# Rigid-unit modes of corner-linked frameworks

**Conventions.** A framework consists of rigid polyhedra, and every corner is shared by exactly two of them through a free ball joint. Displacements are linear, except in Problem 6. Unit $i$ has a translation $\mathbf u_i$ and a rotation vector $\boldsymbol\theta_i$, so its corner at $\mathbf p$ from the centre moves by $\mathbf u_i+\boldsymbol\theta_i\times\mathbf p$. Bloch amplitudes carry phases $e^{i\mathbf q\cdot\mathbf r}$ taken at the positions $\mathbf r$ of centres and corners. Components $(h,k,l)$ of $\mathbf q$ refer to the reciprocal vectors $\mathbf a^*,\mathbf b^*,\mathbf c^*$, which include the factor $2\pi$.

The constraint matrix $\mathsf C(\mathbf q)$ maps the freedoms of a cell to the mismatches at its shared corners. A rigid-unit mode (RUM) is a null vector of $\mathsf C(\mathbf q)$ other than a uniform translation at $\mathbf q=0$.

**Result.** With $N_F$ freedoms and $N_C$ constraints per cell, the null space has dimension
$$N_0(\mathbf q)=N_F-N_C+N_R(\mathbf q),$$
where $N_R(\mathbf q)$ is the number of redundant constraints.

- Per unit, $N_F-N_C$ is $0$ for tetrahedra and $-3$ for octahedra.
- Cubic perovskite has RUMs on the lines $(\tfrac12,\tfrac12,\xi)$ and their permutations, and nowhere else.
- Ideal β-cristobalite has at least one RUM at each nonzero $\mathbf q$ in a $\{110\}$ mirror plane.
- Ideal β-quartz has one RUM at $\mathbf q=0$ (the soft mode), three at each $(0,0,\xi)$ and at least two at each $(\xi,0,0)$, with $\xi$ not an integer.

The problems below prove these statements in order.

## Problem 1. The count

Derive the formula for $N_0$ and evaluate $N_F-N_C$ per unit.

**Solution.** A rigid body has 6 freedoms. A joint demands that two displacement vectors agree, which is 3 equations, and each of its two units is charged with half of them. A unit with $z$ corners therefore has
$$N_F-N_C=6-\tfrac{3z}{2},$$
which is $0$ for $z=4$ and $-3$ for $z=6$.

The matrix has $N_C$ rows and $N_F$ columns. By the rank–nullity theorem $N_0=N_F-\operatorname{rank}\mathsf C$. The number of independent linear relations among the rows is $N_R=N_C-\operatorname{rank}\mathsf C$. Eliminating the rank gives the result.

If a mismatch $\mathbf w$ costs the energy $\tfrac12\kappa|\mathbf w|^2$ with $\kappa>0$, a mode $v$ costs $\tfrac12\kappa\,v^\dagger\mathsf C^\dagger\mathsf C v$ per cell. RUMs therefore have zero restoring energy, and $N_0$ is the number of zero eigenvalues of $\mathsf C^\dagger\mathsf C$.

## Problem 2. Octahedra in cubic perovskite

One octahedron per cell has its corners at $\pm\mathbf e_j$, $j=1,2,3$, in units of half the lattice constant. Find all RUMs.

**Solution.** Let $\mathbf q=(h_1,h_2,h_3)$. The joint in direction $j$ requires
$$\mathbf u+\boldsymbol\theta\times\mathbf e_j=e^{2\pi ih_j}(\mathbf u-\boldsymbol\theta\times\mathbf e_j).$$
Division by $e^{i\pi h_j}$ gives, with $s_j=\sin\pi h_j$ and $c_j=\cos\pi h_j$,
$$s_j\mathbf u=-i\,c_j\,\boldsymbol\theta\times\mathbf e_j .$$

*Case $\mathbf u=0$, $\boldsymbol\theta\neq0$.* Whenever $c_j\ne0$, $\boldsymbol\theta$ must be parallel to $\mathbf e_j$. At most one $c_j$ may then differ from zero, so two components of $\mathbf q$ equal $\tfrac12$. On $(\tfrac12,\tfrac12,\xi)$ with $\xi\neq\tfrac12$ the single RUM is a rotation about $\mathbf e_3$. At $(\tfrac12,\tfrac12,\tfrac12)$ all three rotations are RUMs.

*Case $\mathbf u\neq0$.* The $j$-th component of the equation reads $s_ju_j=0$.

- If no $s_j$ vanishes, $\mathbf u=0$, a contradiction.
- If just $s_3$ vanishes, $\boldsymbol\theta\parallel\mathbf e_3$. The equation $j=1$ then puts $\mathbf u$ along $\mathbf e_2$, while $j=2$ puts it along $\mathbf e_1$, a contradiction. The same holds for permuted axes.
- If exactly two vanish, $\boldsymbol\theta$ is parallel to two axes and is zero. The third equation then gives $\mathbf u=0$, a contradiction.
- If all vanish, $\mathbf q=0$ up to a reciprocal vector, $\boldsymbol\theta=0$, and $\mathbf u$ is a uniform translation.

The RUMs therefore lie on the stated lines. With one RUM, Problem 1 gives $N_R=1+3=4$ redundant constraints. At $\xi=$ 0.3 the matrix $\mathsf C^\dagger\mathsf C$ has one zero eigenvalue, and the next one is 1.01.

## Problem 3. Counting by symmetry, and β-cristobalite

Let $g$ be a pure rotation or reflection that preserves the framework, with $g^2=1$ and $g\mathbf q=\mathbf q$. Let $\tau_F$ and $\tau_C$ be its traces on freedoms and constraints. Show that for $N_F=N_C$
$$N_0(\mathbf q)\ge\tfrac12|\tau_C-\tau_F| ,$$
and apply this to ideal β-cristobalite.

**Solution.** Since $g$ preserves the framework, $\mathsf C$ maps even freedoms to even constraints and odd ones to odd ones. The dimensions of these sectors are $\tfrac12(N_F\pm\tau_F)$ and $\tfrac12(N_C\pm\tau_C)$. For $N_F=N_C$ the surplus of freedoms is $\tfrac12(\tau_F-\tau_C)$ in the even sector and the opposite in the odd one. The sector with the positive surplus has at least that many null vectors.

The traces follow from the units and corners that $g$ maps to themselves up to a lattice vector. No phase arises, because $\mathbf q\cdot g\mathbf r=\mathbf q\cdot\mathbf r$ when the origin lies on the axis or mirror.

- A fixed unit contributes the trace on $\mathbf u$ plus that on the axial vector $\boldsymbol\theta$. This is $1-1=0$ for a mirror and $-1-1=-2$ for a twofold rotation.
- A fixed corner contributes the trace of $g$ on the mismatch vector. The sign is reversed if $g$ exchanges the two units, because the mismatch is their difference.

In ideal β-cristobalite the tetrahedron centres form a diamond lattice and the shared corners lie midway between neighbouring centres. A cell has two tetrahedra and four corners, so $N_F=N_C=12$. From one centre the corners lie along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$.

The mirror $x\leftrightarrow y$ fixes both tetrahedra, so $\tau_F=0$. It fixes the first and last corners without exchanging units and swaps the other two, so $\tau_C=2$. Hence $N_0\ge1$ for every $\mathbf q$ in this mirror plane. The other $\{110\}$ planes follow by cubic symmetry.

## Problem 4. β-quartz: the soft mode and the line along c*

Ideal β-quartz is modelled by regular tetrahedra. Lengths are in units of $s$, half the edge of the cube whose alternate corners are the tetrahedron's corners. Layer $k$ lies at height $2k$ and has horizontal axes $\mathbf e_k$ at azimuth $k\pi/3$ and $\mathbf f_k=\hat{\mathbf z}\times\mathbf e_k$. In the frame $(\mathbf e_k,\mathbf f_k,\hat{\mathbf z})$ the corners are
$$P_1=(-1,1,1),\quad P_2=(1,-1,1),\quad L_1=(-1,-1,-1),\quad L_2=(1,1,-1).$$
Corner $P_j$ of layer $k$ is joined to $L_j$ of layer $k+1$. The upper centre lies at $\mathbf D_k+2\hat{\mathbf z}$ for $j=1$ and at $-\mathbf D_k+2\hat{\mathbf z}$ for $j=2$, where $\mathbf D_k$ has length $1+\sqrt3$ and azimuth $(k+2)\pi/3$. The lattice vectors are $\mathbf a=-2\mathbf D_1$, $\mathbf b=2\mathbf D_0$ and $\mathbf c=6\hat{\mathbf z}$, with three tetrahedra per cell.

Find the null space at $(0,0,\xi)$.

**Solution.** All tetrahedra of a layer move alike. Half the sum and half the difference of the two joint equations between layers $k$ and $k+1$ are
$$\mathbf u_k+\boldsymbol\theta_k\times\hat{\mathbf z}=\mathbf u_{k+1}-\boldsymbol\theta_{k+1}\times\hat{\mathbf z},$$
$$\boldsymbol\theta_k\times(\mathbf f_k-\mathbf e_k)=-\boldsymbol\theta_{k+1}\times(\mathbf e_{k+1}+\mathbf f_{k+1}).$$

Write $\boldsymbol\theta_k=\alpha_k\mathbf e_k+\beta_k\mathbf f_k+\gamma_k\hat{\mathbf z}$. The vectors $\mathbf f_k-\mathbf e_k$ and $\mathbf e_{k+1}+\mathbf f_{k+1}$ are not parallel, so the horizontal part of the second equation gives $\gamma_k=0$. Its vertical part is
$$\alpha_k+\beta_k=\beta_{k+1}-\alpha_{k+1}.$$

Set $(\alpha_k,\beta_k)=(\alpha,\beta)\,\omega^k$. Three layers multiply $\boldsymbol\theta$ by $e^{2\pi i\xi}$, and $\mathbf e_{k+3}=-\mathbf e_k$, so $\omega^3=-e^{2\pi i\xi}$. Each of the three roots $\omega$ gives one solution up to a factor:
$$(\alpha,\beta)=(\omega-1,\ \omega+1).$$

*$\xi$ not an integer.* Summing the first equation over three layers gives
$$(e^{2\pi i\xi}-1)\,\mathbf u_0=\sum_{k=0}^{2}(\boldsymbol\theta_k+\boldsymbol\theta_{k+1})\times\hat{\mathbf z},$$
which fixes $\mathbf u_0$, with zero vertical part. There are exactly three RUMs. At $\xi=$ 0.3 the fourth eigenvalue of $\mathsf C^\dagger\mathsf C$ is 0.401, while the first three are zero.

*$\xi=0$.* Now the right-hand side must vanish, so $\boldsymbol\theta_0+\boldsymbol\theta_1+\boldsymbol\theta_2=0$. The roots are $\omega=-1$ and $\omega=e^{\pm i\pi/3}$.

- For $\omega=-1$, $\boldsymbol\theta_k\propto(-1)^k\mathbf e_k$. These three vectors are $2\pi/3$ apart and sum to zero.
- For $\omega=e^{-i\pi/3}$ the sum has the circular component $\theta_x+i\theta_y=3(\alpha+i\beta)$, and $\alpha+i\beta=(\sqrt3-1)e^{i\pi/3}\neq0$. Its component $\theta_x-i\theta_y$ is zero. For $\omega=e^{i\pi/3}$ the roles are exchanged. Both amplitudes must therefore vanish.

Besides the three translations one RUM remains, the soft mode
$$\boldsymbol\theta_k=(-1)^k\varphi\,\mathbf e_k,\qquad \mathbf u_k=(-1)^k\frac{\varphi}{\sqrt3}\,\mathbf e_k .$$
The displacement satisfies the first equation, since $-(\mathbf e_0+\mathbf e_1)/\sqrt3=(\mathbf e_0-\mathbf e_1)\times\hat{\mathbf z}$, and likewise for the other layers.

## Problem 5. β-quartz: the line along a*

Show that $N_0\ge2$ at $(\xi,0,0)$.

**Solution.** The vector $\mathbf a^*$ is perpendicular to $\mathbf b$ and $\mathbf c$ and has azimuth $\pi/6$. Let $g$ be the rotation by $\pi$ about the line of this azimuth through the corner $j=1$ that joins layers 0 and 1.

It takes azimuth $\psi$ to $\pi/3-\psi$ and reverses heights, so layer $k$ goes to layer $1-k$. There $\mathbf e_k\to\mathbf e_{1-k}$ and $\mathbf f_k\to-\mathbf f_{1-k}$. Local coordinates $(x,y,z)$ become $(x,-y,-z)$, which exchanges $P_j$ with $L_j$. The joint $j$ between layers $k$ and $k+1$ goes to the joint $j$ between layers $-k$ and $1-k$, and the separations $\pm\mathbf D_k+2\hat{\mathbf z}$ map accordingly. Hence $g$ preserves the framework.

Layers are counted modulo 3.

- Layer 2 is mapped to itself and layers 0 and 1 are exchanged, so $\tau_F=-2$.
- The two corners between layers 0 and 1 are mapped to themselves with their units exchanged. Each contributes $-(-1)=1$. The other four corners are moved, so $\tau_C=2$.

With $N_F=N_C=18$, Problem 3 gives $N_0\ge\tfrac12(2+2)=2$. For $\xi$ not an integer these null vectors are RUMs.

## Problem 6. The soft mode at finite tilt, and the quartz cell

Extend the soft mode of β-quartz to a finite angle $|\varphi|<\pi/2$, and compare its cell with the measured cell of α-quartz.

**Solution.** Rotate the tetrahedra of layer $k$ by $(-1)^k\varphi$ about $\mathbf e_k$ and shift them by $(-1)^k(\sin\varphi/\sqrt3)\,\mathbf e_k$. Let the reference centres of joined tetrahedra be separated by $\pm(1+\sqrt3\cos\varphi)\,\hat{\mathbf D}_k+2\cos\varphi\,\hat{\mathbf z}$, with $\hat{\mathbf D}_k$ the unit vector along $\mathbf D_k$.

For $P_1$ of layer 0, in the frame of that layer, the corner is at
$$\Bigl(-1+\tfrac{\sin\varphi}{\sqrt3},\ \cos\varphi-\sin\varphi,\ \cos\varphi+\sin\varphi\Bigr).$$
Corner $L_1$ of layer 1, in its own frame and measured from its reference centre, is at
$$\Bigl(-1-\tfrac{\sin\varphi}{\sqrt3},\ -\cos\varphi-\sin\varphi,\ \sin\varphi-\cos\varphi\Bigr).$$
Turning the latter by $\pi/3$ about $\hat{\mathbf z}$ and adding the separation reproduces the former. The pair $P_2,L_2$ closes in the same way. The other layers follow by turning the frame and replacing $\varphi$ by $-\varphi$.

The soft mode is thus a RUM at finite amplitude, with the cell
$$a=2s(1+\sqrt3\cos\varphi),\qquad c=6s\cos\varphi,\qquad \frac ca=\frac{3\cos\varphi}{1+\sqrt3\cos\varphi}.$$
Both edges shrink as $|\varphi|$ grows. With $x=\cos\varphi$ the derivative of $c/a$ is $3/(1+\sqrt3x)^2>0$, so the axial ratio is largest at $\varphi=0$, where it equals $3/(1+\sqrt3)=$ 1.0981.

For an assumed tilt of 0.26 rad the model gives:

| Quantity | Value |
|---|---|
| contraction of $a$ | 2.13 % |
| contraction of $c$ | 3.36 % |
| $c/a$ | 1.0843 |

The compiled values for α-quartz are $a=$ 4.9137 Å and $c=$ 5.4047 Å (298 K; listed by Sutter 2016), so $c/a=$ 1.0999. This exceeds the largest ratio of the tilt model by 0.168 %. No angle $\varphi$ reproduces the measured ratio: the measured cell cannot be obtained from ideal β-quartz by the soft-mode tilt of regular, rigid tetrahedra alone. At the assumed tilt, the measured ratio is 1.44 % above the model's.

The tilt angle $\varphi$ is varied in the figure, which shows the model's $c/a$ together with the measured ratio of α-quartz; the length $s$ cancels, so no other parameter enters. The curve has its maximum at $\varphi=0$ and falls for either sign of the tilt. Even at the maximum it stays below the measured ratio, and tilting only widens the gap.

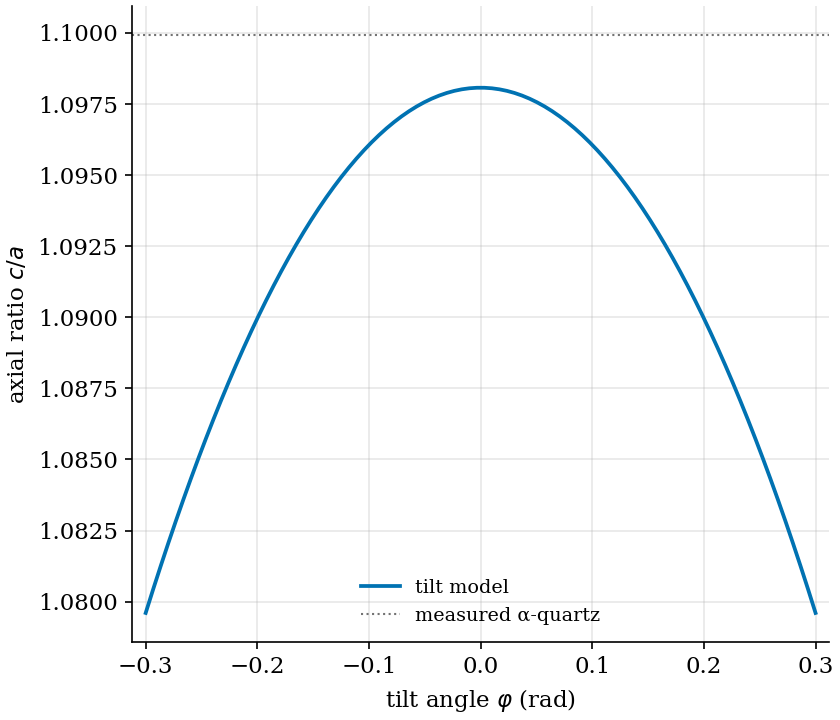

